# Fractional spins and the septet Cr atom: limits and scaling

For an atom with a degenerate ground state, the energy functional must return the same energy for every mixture of the degenerate states. This page derives that condition, applies it to the septet Cr atom left by a stretched Cr₂ molecule, and works out how the error of a mean-field functional scales with spin polarisation, number of open orbitals and separation.

## The condition

Let $\Psi_1,\dots,\Psi_g$ be orthonormal degenerate ground states of $N$ electrons in a potential $v$, with energy $E(N)$ and spin densities $n_i$. Here $n_i$ stands for the pair $(n_{i\uparrow},n_{i\downarrow})$, and $E[n]$ is the total-energy functional for this $v$. Then

$$E\Big[\sum_i c_i n_i\Big]=E(N),\qquad c_i\ge 0,\quad \sum_i c_i=1 .$$

**Premises.** $E[n]$ is the constrained-search functional: the minimum of $\langle H\rangle$ over wavefunctions with spin density $n$. It is extended to mixtures by size consistency and continuity. $E(N)$ is convex over the integers.

**Derivation.**

1. Take rational weights $c_i=k_i/q$ and place $q$ copies of $v$ infinitely far apart, with $qN$ electrons. By convexity the lowest energy is $qE(N)$.
2. Put $k_1$ copies in $\Psi_1$, $k_2$ in $\Psi_2$, and so on. Each such assignment has energy $qE(N)$, and so has the equal-weight superposition of all distinct assignments.
3. Two distinct assignments differ on at least two copies. The density operator at one copy cannot connect them, because the states on the other differing copy are orthogonal. Cross terms therefore vanish.
4. A given copy is in $\Psi_i$ in a fraction $k_i/q$ of the assignments, so every copy carries $\bar n=\sum_i c_i n_i$.
5. The superposition is a ground state, so the functional gives $qE(N)$ for its density. Size consistency gives $qE[\bar n]$ for the same density. Hence $E[\bar n]=E(N)$, and continuity extends this to real weights.

For the hydrogen atom, $n_\uparrow=(\tfrac12+s)n$ and $n_\downarrow=(\tfrac12-s)n$ must give the ground-state energy of the atom for all $|s|\le\tfrac12$. The deviation of an approximate functional from constancy is its **static correlation error**.

## What the condition says for a septet

A septet has $S=3$ and seven states $M_S=-3,\dots,3$. By the Wigner–Eckart theorem, for an orbital singlet they share one total density $n$, and their magnetisation densities are $(M_S/S)\,m$, where $m$ belongs to $M_S=S$. A mixture is then described by

$$\zeta=\langle M_S\rangle/S,\qquad -1\le\zeta\le1,$$

and the condition reads $E[n,\zeta m]=E[n,m]$. For hydrogen, $s=\zeta/2$.

The stretched molecule in its singlet state needs the midpoint. Two spins 3 coupled to total spin zero leave each atom in each $M_S$ state with probability $1/7$. Each atom therefore has $\zeta=0$, while the total energy is that of two septet atoms.

## A model with few parameters

Represent the open shell by $p$ equivalent orthogonal orbitals, each holding one electron, so that $S=p/2$. For the septet, $p=$ 6.00. The model parameters are:

- $U$, the repulsion of two electrons in one orbital, assumed to be 6 eV;
- $J$, the exchange integral between two different orbitals, assumed to be 0.6 eV;
- $U'$, the repulsion between different orbitals, assumed to satisfy $J=(U-U')/2$;
- $t$, the hopping between like orbitals on the two atoms, entering the Hamiltonian as $-t$.

The orbitals are real, and $J$ also multiplies pair hopping within an atom. Repulsion between the atoms is left out, and the orbital energies are set to zero. All energies in eV below belong to this model, unless hydrogen is named.

The approximate functional is **exact exchange without correlation**, evaluated with fixed orbitals and fractional occupations $(1\pm\zeta)/2$. At fixed $n$ the kinetic, external and Hartree terms do not depend on $\zeta$. Exchange between open and closed shells depends on the sum of the two occupations, which is 1, so it drops out too. What remains is

$$E_x(\zeta)=-\frac12\sum_{ab}K_{ab}\,\frac{1+\zeta^2}{2},\qquad K_{aa}=U,\quad K_{a\ne b}=J .$$

Subtracting the value at $\zeta=1$ gives the static correlation error of one atom:

$$\boxed{\;\Delta(\zeta)=\frac{p\,\bar U}{4}\,(1-\zeta^2),\qquad \bar U=U+(p-1)J\;}$$

At $\zeta=\pm1$ the atom is one determinant and an eigenstate of the model, so the endpoint has no error.

### Dimensional analysis

$U$, $J$ and $t$ are energies; $p$ and $\zeta$ are pure numbers. Hence $\Delta/U$ depends on $J/U$, $p$ and $\zeta$. The combination $\bar U$ absorbs $J/U$, and $\Delta/(p\bar U)$ depends on $\zeta$ alone.

Compress all orbitals uniformly by a factor $\lambda$. Every Coulomb integral is proportional to an inverse length, so $U$, $J$ and $\Delta$ all grow as $\lambda$. The ratio $J/U$ stays fixed, and so does any crossover that depends on $J/U$ alone.

## Regimes in the polarisation

- **Near $\zeta=0$:** $\Delta=\Delta(0)(1-\zeta^2)$. The error is stationary at the spin-balanced density.
- **Near $\zeta=1$:** with $\delta=1-\zeta$, $\Delta=2\Delta(0)\,\delta\,(1-\delta/2)$. The error starts linearly, and the correction reaches a tenth of the linear term at $\delta=1/5$.

| $\langle M_S\rangle$ | $\zeta$ | Required deviation (eV) | $\Delta$ in the model (eV) |
|---|---|---|---|
| 3 | 1 | 0 | 0 |
| 2 | 2/3 | 0 | 7.50 |
| 1 | 1/3 | 0 | 12.0 |
| 0 | 0 | 0 | 13.5 |

## Regimes in the number of open orbitals

At $\zeta=0$,

$$\Delta(0)=\frac{pU}{4}+\frac{p(p-1)J}{4}.$$

- **Few orbitals, $(p-1)J\ll U$:** $\Delta(0)=\frac{pU}{4}\left[1+(p-1)\frac{J}{U}\right]$. The leading term is linear in $p$ and comes from each electron's own orbital.
- **Many orbitals, $(p-1)J\gg U$:** $\Delta(0)=\frac{p^2J}{4}\left[1+\frac{U/J-1}{p}\right]$. The leading term is quadratic and comes from exchange between orbitals.

The two contributions are equal at $p^*=1+U/J$, here 11.0. The septet lies below this crossover. Its inter-orbital part supplies a fraction 0.333 of the error.

## One-electron check: nuclear charge and local exchange

Formulas in this section give energies in hartree. For a hydrogen-like ion of nuclear charge $Z$, the $1s$ density gives $U=\tfrac58Z$. With $p=1$,

$$\Delta(0)=\frac{5Z}{32},\qquad \frac{\Delta(0)}{|E|}=\frac{5}{16Z},$$

since $E=-Z^2/2$. The absolute error grows with $Z$ and the relative error falls. For $Z=1$ the error is 4.25 eV.

Now replace exact exchange by local-density exchange (LDA), again without correlation. The spin-scaling relation $E_x[n_\uparrow,n_\downarrow]=\tfrac12E_x[2n_\uparrow]+\tfrac12E_x[2n_\downarrow]$ gives the change relative to $\zeta=1$:

$$\Delta_{\rm L}(\zeta)=\frac C2\left[2^{4/3}-(1+\zeta)^{4/3}-(1-\zeta)^{4/3}\right],\qquad C=\left(\frac34\right)^4\left(\frac{3}{\pi^2}\right)^{1/3}\!Z.$$

Here $-C$ is the LDA exchange energy of the unpolarised $1s$ density. Measuring from $\zeta=1$ isolates the failure of constancy from the endpoint error. The limits are

$$\Delta_{\rm L}=C\left[2^{1/3}-1-\tfrac29\zeta^2+\dots\right]\quad(\zeta\to0),$$

$$\Delta_{\rm L}=C\left[\tfrac23\,2^{1/3}\delta-\tfrac12\delta^{4/3}+\dots\right]\quad(\delta\to0).$$

The second expansion is not analytic in $\delta$. Its correction reaches a tenth of the linear term at $\delta=$ 0.00474, far earlier than the value 1/5 for exact exchange.

At $\zeta=0$ and $Z=1$, $\Delta_{\rm L}=$ 1.50 eV, smaller than the exact-exchange value. A hybrid with a fraction $\alpha$ of exact exchange has

$$\Delta_\alpha(0)=\Delta_{\rm L}(0)+\alpha\left[\Delta(0)-\Delta_{\rm L}(0)\right],$$

which rises with $\alpha$ for this density.

## Regimes in the separation

Bring back the second atom and measure energies from two isolated high-spin atoms. Let the mean-field atoms carry opposite polarisations $\pm\zeta$. In each channel, the two electrons occupy orbitals tilted towards opposite atoms, which gives a hopping energy $-2t\sqrt{1-\zeta^2}$. Adding twice the atomic error,

$$E_{\rm MF}(\zeta)=p\left[-2t\sqrt{1-\zeta^2}+\frac{\bar U}{2}(1-\zeta^2)\right].$$

In units of $p\bar U$ this depends on $\zeta$ and $\tau=2t/\bar U$. The restricted solution has $\zeta=0$. Minimising over $\zeta$ gives $\zeta=0$ for $\tau\ge1$ and

$$\zeta^2=1-\tau^2,\qquad E_{\rm pol}=-\frac{2pt^2}{\bar U}\qquad(\tau<1).$$

Just below $\tau=1$, $\zeta\simeq\sqrt{2(1-\tau)}$. The gain over the restricted solution is $\frac{p\bar U}{2}(1-\tau)^2$, so it starts quadratically.

### Short separation: $t$ large

When $t$ is large compared with the interactions, the restricted determinant is the zeroth-order state. Single excitations from bonding to antibonding orbitals vanish by symmetry. Double excitations cost $4t$, and second-order perturbation theory gives

$$E_{\rm restricted}-E=\frac{A}{t},\qquad A=\frac14\left[\frac{pU^2}{4}+p(p-1)\left(\frac{J^2}{4}+\frac{U'^2+J^2-U'J}{2}\right)\right].$$

Here $E$ is the lowest eigenvalue of the model. For $p=1$ this is $U^2/(16t)$. The mean-field error vanishes as $1/t$.

### Large separation: $t$ small

Assume $t\ll\bar U$ and $t^2/\bar U\ll J$, with $U'>J>0$. Each atom then stays in its high-spin state, and hopping acts in second order.

1. Moving one electron to the other atom costs $U+(p-1)U'-(p-1)(U'-J)=\bar U$.
2. Each channel contributes $\frac{4t^2}{\bar U}\left(\mathbf s_{1a}\cdot\mathbf s_{2a}-\frac14\right)$.
3. Within the high-spin states, $\mathbf s_{1a}$ acts as $\mathbf S_1/p$, and likewise on atom 2. Summing over channels,

$$H_{\rm eff}=\frac{4t^2}{p\bar U}\left(\mathbf S_1\cdot\mathbf S_2-S^2\right).$$

The singlet has $\mathbf S_1\cdot\mathbf S_2=-S(S+1)$, so

$$E_{\rm singlet}=-\frac{2(p+1)t^2}{\bar U}.$$

The two mean-field errors follow:

$$E_{\rm restricted}-E_{\rm singlet}=\frac{p\bar U}{2}-2pt+\frac{2(p+1)t^2}{\bar U},$$

$$E_{\rm pol}-E_{\rm singlet}=\frac{2t^2}{\bar U}.$$

As $t\to0$ the restricted error becomes $p\bar U/2=2\Delta(0)$: the dissociation error is the fractional-spin error of two atoms. The polarised solution loses a fraction $1/(p+1)$ of the singlet's binding, which is 1/7 for two septets. Its energy becomes correct as $t\to0$, but its spin density does not: each atom has $|\zeta|\to1$, where the singlet has $\zeta=0$. A functional obeying the constancy condition gives the same energy for both spin densities in this limit.

## Crossovers and numbers

Let hopping decay as $t(R)=t_0e^{-R/\ell}$, with assumed $t_0=$ 60 eV and $\ell=$ 0.8 Å. The large-separation plateau is approached with a correction proportional to $e^{-R/\ell}$, while the spin splittings fall as $e^{-2R/\ell}$. Three separations divide the regimes:

- **Onset of polarisation.** $t=\bar U/2$ gives $R_c=\ell\ln(2t_0/\bar U)$.
- **Crossing of the restricted-error asymptotes.** $A/t=p\bar U/2$ gives $t_\times=A/(p\bar U/2)$ and $R_\times=\ell\ln(t_0/t_\times)$.
- **Degeneracy to a chosen resolution $\varepsilon$.** The levels from total spin 0 to $p$ span $2(p+1)t^2/\bar U$. Setting this equal to $\varepsilon$ gives $R_\varepsilon=\frac{\ell}{2}\ln\frac{2(p+1)t_0^2}{\bar U\varepsilon}$.

| Quantity for the septet model | Value |
|---|---|
| $\bar U$ | 9.00 eV |
| Hopping at onset of polarisation | 4.50 eV |
| $R_c$ | 2.07 Å |
| $t_\times$ | 3.38 eV |
| $R_\times$ | 2.30 Å |
| $R_\varepsilon$ for $\varepsilon=$ 1 meV | 6.22 Å |
| Restricted error as $R\to\infty$ | 27.0 eV |

Exchange between orbitals raises the onset hopping from $U/2$ to $\bar U/2$. At fixed $t_0$ and $\ell$, this moves $R_c$ inward by $\ell\ln(\bar U/U)=$ 0.324 Å.

At $R=$ 5 Å the large-separation formulas give:

| Quantity | Value |
|---|---|
| Hopping $t$ | 116 meV |
| Singlet energy | −20.9 meV |
| Polarised mean-field energy | −17.9 meV |
| Error of polarised solution | 2.98 meV |
| Singlet–triplet splitting $4t^2/(p\bar U)$ | 0.994 meV |
| Error of restricted solution | 25.6 eV |

The restricted error is thus more than a thousand times the error of the polarised solution at this separation. The first is set by $\bar U$ and persists at infinite separation; the second is set by $t^2/\bar U$ and disappears there.

The restricted and lowest mean-field energies part at $R_c=$ 2.07 Å. Both are plotted against separation for the septet model, relative to two isolated high-spin atoms, with $U=$ 6 eV, $J=$ 0.6 eV, $t_0=$ 60 eV and $\ell=$ 0.8 Å held fixed. Beyond $R_c$ the restricted energy climbs towards $2\Delta(0)=$ 27.0 eV, while the polarised solution approaches zero.

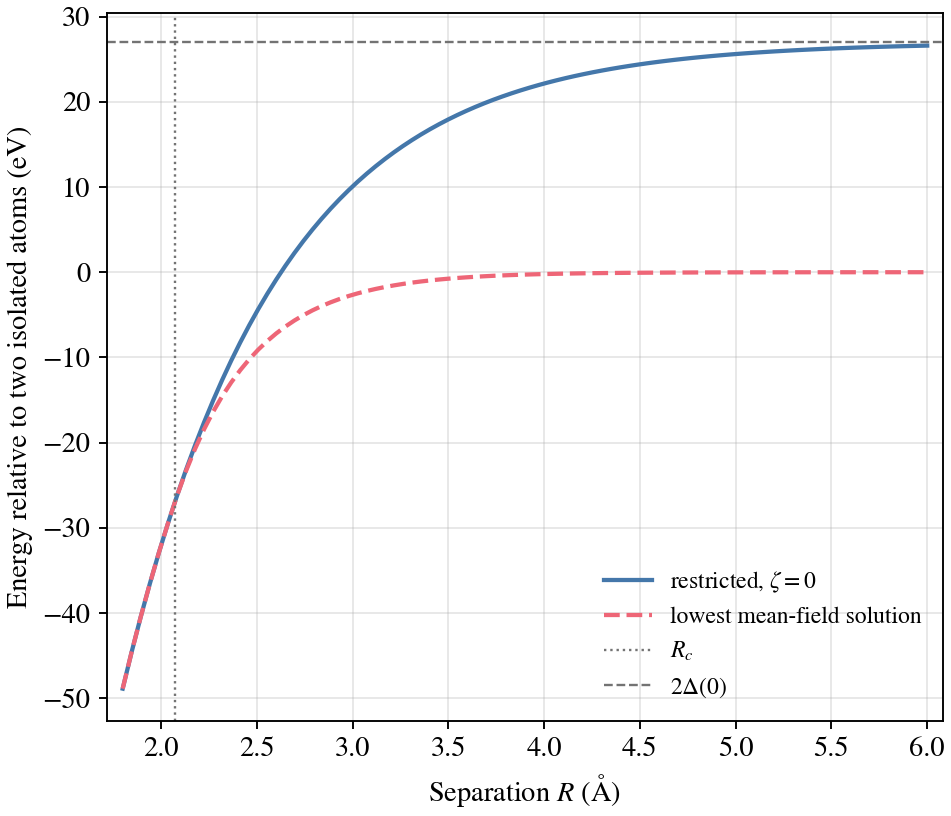

